# How far does a driven electron travel before it turns back?

An electron starts at rest at the bottom of the lowest band of a one-dimensional model crystal with period $a=4$ Å. A weak, steady force $F$ pushes it, and its wavevector grows as $\hbar\,dk/dt=F$. Nothing scatters it, and it stays in its band. At $k=\pi/a$ it comes to rest again, then heads back. The distance between these two stops isn't plotted, but three readings from the solid curve in panel (a) are enough to find it.

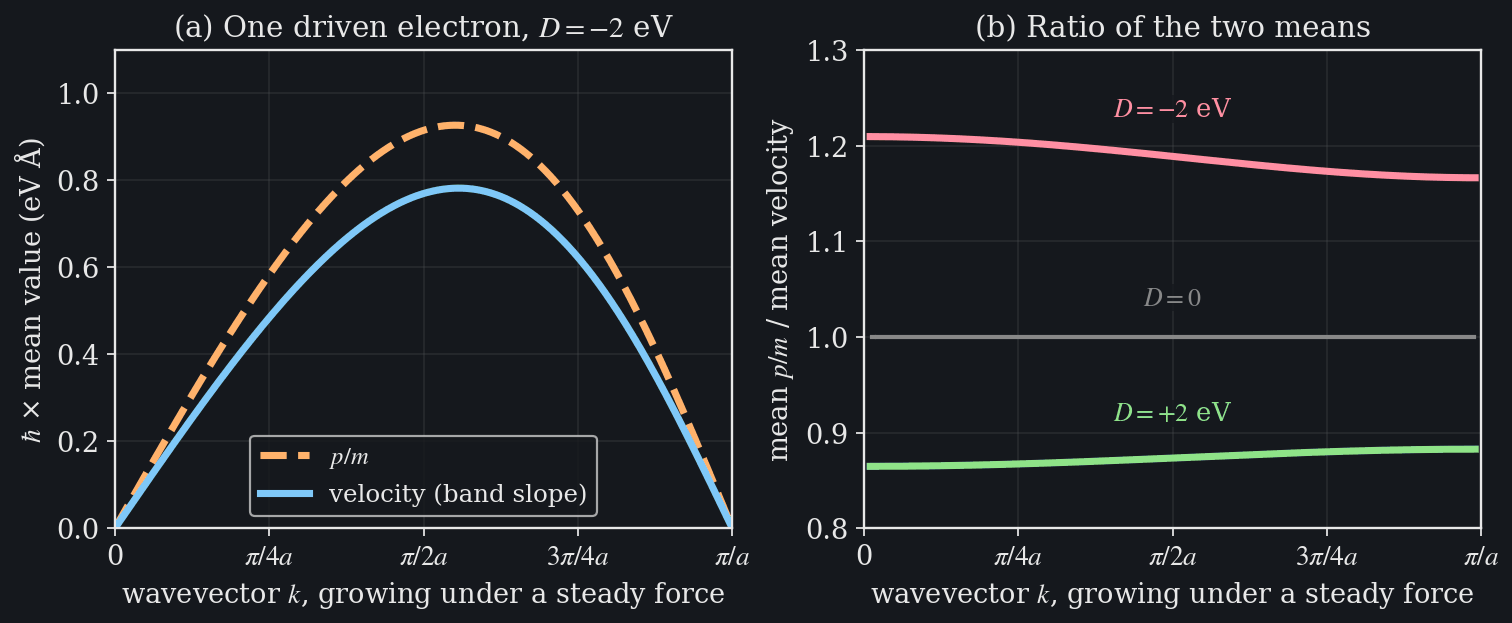

## From velocity to distance

Since $dt=\hbar\,dk/F$, the distance covered is

$$L=\int v\,dt=\frac{1}{F}\int_0^{\pi/a}\hbar v\,dk=\frac{W}{F}.$$

The area $W$ under the solid curve is an energy. Because $\hbar v$ is the slope of the band, $W$ is the height of the band from $k=0$ to $k=\pi/a$. The electron stops when the work done by the force has carried it to the top.

At the three inner tick marks, I read the solid curve as 0.48, 0.77 and 0.62 eV Å, each to about ±0.01. It is zero at both ends. The ticks are $\pi/4a=0.196$ Å$^{-1}$ apart, so Simpson's rule gives

$$W\approx\frac{0.196}{3}\,\big[4(0.48)+2(0.77)+4(0.62)\big]=0.39\ \text{eV}.$$

If all three readings were off by 0.01 in the same direction, $W$ would shift by 0.007 eV. Simpson's rule with the middle reading alone gives 0.40 eV, so the error from using only a few points should be smaller still. A fair result is $W=0.39\pm0.01$ eV.

For a force of 1 meV/Å, which is 10 meV/nm,

$$L=\frac{0.39\ \text{eV}}{0.010\ \text{eV/nm}}=39\pm1\ \text{nm}.$$

That is nearly a hundred unit cells. Halving the force would double the distance, because the electron must still gain the same energy before it turns.

## The same journey, reckoned from momentum

Suppose that we tracked the electron by its mean momentum and took $p/m$ as its speed. The journey would then be the area under the dashed curve, divided by $F$.

There is no need to measure that second area. The ratio of the two areas is an average of the pink curve in panel (b), weighted by the velocity. The weight is greatest near the middle of the range and vanishes at the ends. Read the pink curve at $\pi/2a$ and multiply 39 nm by that number: the turning point moves out to about 46 nm. The average can't leave the range between the two ends of the pink curve, so the excess of 7 nm is uncertain by only about 1 nm.

An energy account decides between the two distances. Over the extra 7 nm the force would do another 0.07 eV of work, but the band has no such energy to offer: its top has already been reached. The shorter journey is the real one for this electron.

## Where the extra speed went

The crystal potential in this model has an ordinary part, which depends only on position, and a nonlocal part: in each cell, a projector of strength $D$ that acts on one odd-shaped function. Such projectors are used in pseudopotentials to stand in for ion cores. The nonlocal part, $V_{nl}$, doesn't commute with position $x$, so it enters the velocity directly:

$$v=\frac{p}{m}+\frac{i}{\hbar}[V_{nl},x].$$

For the attractive projector, $D=-2$ eV, the mean of the second term is negative throughout the outward journey. It is the vertical distance from the dashed curve down to the solid one. Added up over the trip, it takes those 7 nm off the distance that momentum alone would predict.

The green curve tells what happens with a repulsive projector. There the commutator adds to the speed, and an electron tracked by $p/m$ would seem to turn back at the right moment but short of its true turning point.